Yttrium uptake lost to irreversible by-product readsorption

Result

A yttrium tris(β-diketonate) pulse meets N reactive hydroxyl sites per area. Each adsorbing yttrium consumes s sites and releases s protonated β-diketone molecules. A fraction b of these molecules, averaged over the pulse, readsorbs, each permanently blocking one further site. When all sites are used up, the yttrium uptake per area is

c_M = N/[s(1 + b)].

Relative to the uptake N/s without readsorption, at the same N and s, the loss is

L = 1 − c_M/(N/s) = b/(1 + b).

Premises: 0 ≤ b ≤ 1; sites are lost through these two processes alone; areal densities are treated as continuous; no blocked site is released and no readsorbed molecule releases another by-product.

Question

A model surface has assumed values N = 4 nm⁻², s = 2 and b = 0.25. How does c_M respond to each of these changes, made separately from this starting state?

A. b rises to 0.5.
B. N falls to 3 nm⁻².
C. s falls to 1.
D. Readsorption is suppressed, b = 0.

Prediction by reasoning

Each yttrium costs s reacted sites plus sb blocked sites.

A. The blocked part of the cost doubles and the reacted part stays the same. The total cost rises by less than a factor of two, so the uptake falls by less than half.

B. The cost per yttrium is unchanged, so the uptake falls in proportion to N. L stays the same.

C. Halving s halves both parts of the cost. The uptake doubles and L stays the same.

D. The blocked part vanishes. The uptake rises by the factor 1 + b, with b taken at its starting value.

Prediction by calculation

The starting uptake is 1.60 nm⁻², with L = 20 %.

A. c_M = 1.33 nm⁻², a fall of 16.7 %. L rises to 33.3 %.
B. c_M = 1.20 nm⁻², a fall of 25 %.
C. c_M = 3.20 nm⁻², a rise of 100 %.
D. c_M = 2 nm⁻², a rise of 25 %.

The gain in D exceeds the starting loss L because the gain b is referred to the smaller uptake c_M, whereas the loss b/(1 + b) is referred to N/s.

How does the uptake depend on b, and does a change of N or s alter the relative loss? The plot shows c_M against b for the starting values N = 4 nm⁻² and s = 2, for N = 3 nm⁻² at the same s, and for s = 1 at the starting N. Each curve falls ever less steeply and reaches half its initial height at b = 1, so changing N or s rescales the uptake but leaves the relative loss at a given b unchanged.

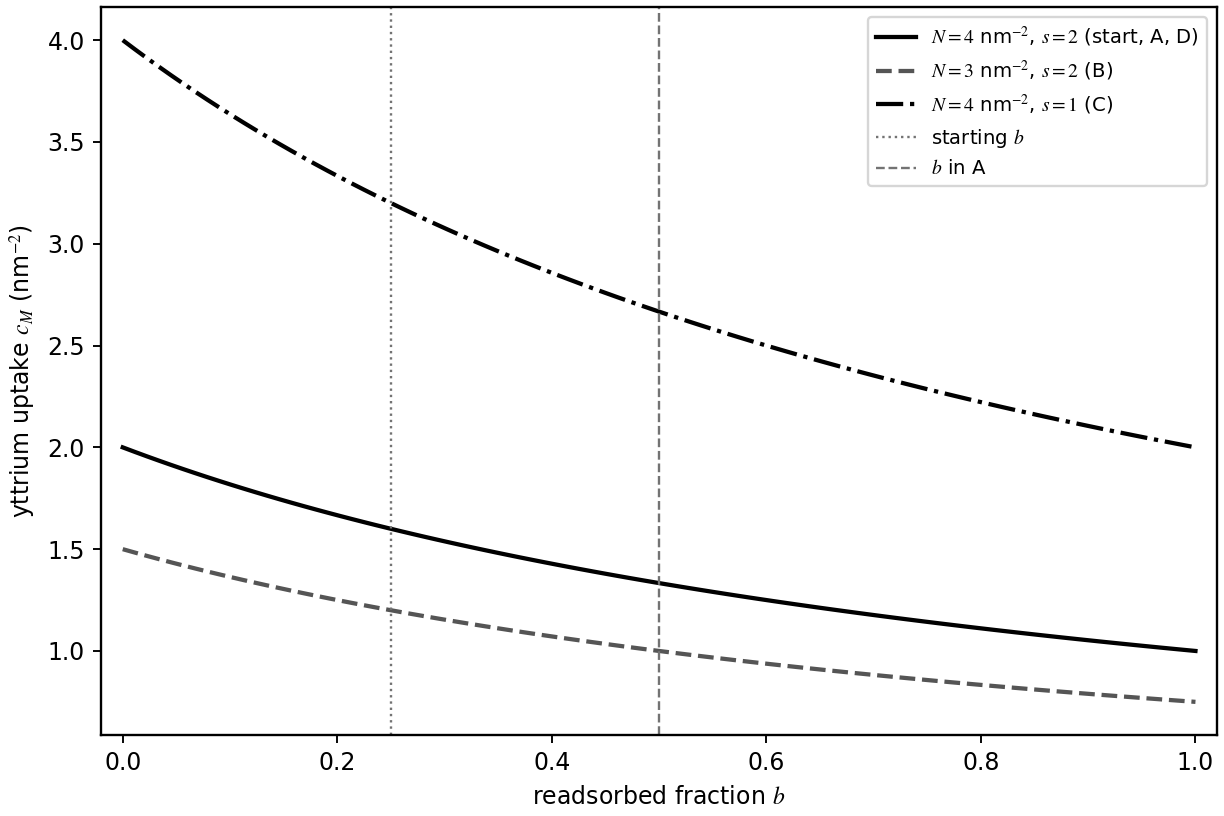

Proof

At full consumption, reacted and blocked sites add up to the initial number:

N = s c_M + b s c_M = s(1 + b) c_M.

Division by s(1 + b) gives c_M, and insertion into the definition of L gives

L = 1 − 1/(1 + b) = b/(1 + b).

This balance needs no rate law. As a particular case, let yttrium adsorb at the rate kn, with n free sites per area, k > 0 and constant b. Then

dn/dt = −s(1 + b)kn, so n = N exp[−s(1 + b)kt].

Integrating kn from t = 0 to ∞ gives N/[s(1 + b)] again.

For the responses, take the logarithm:

ln c_M = ln N − ln s − ln(1 + b).

Hence ∂ln c_M/∂ln N = 1, ∂ln c_M/∂ln s = −1 and, for b > 0, ∂ln c_M/∂ln b = −b/(1 + b) = −L. For a finite change from b to b′ at fixed N and s, the uptake ratio is

c_M′/c_M = (1 + b)/(1 + b′),

which gives the results of A and D.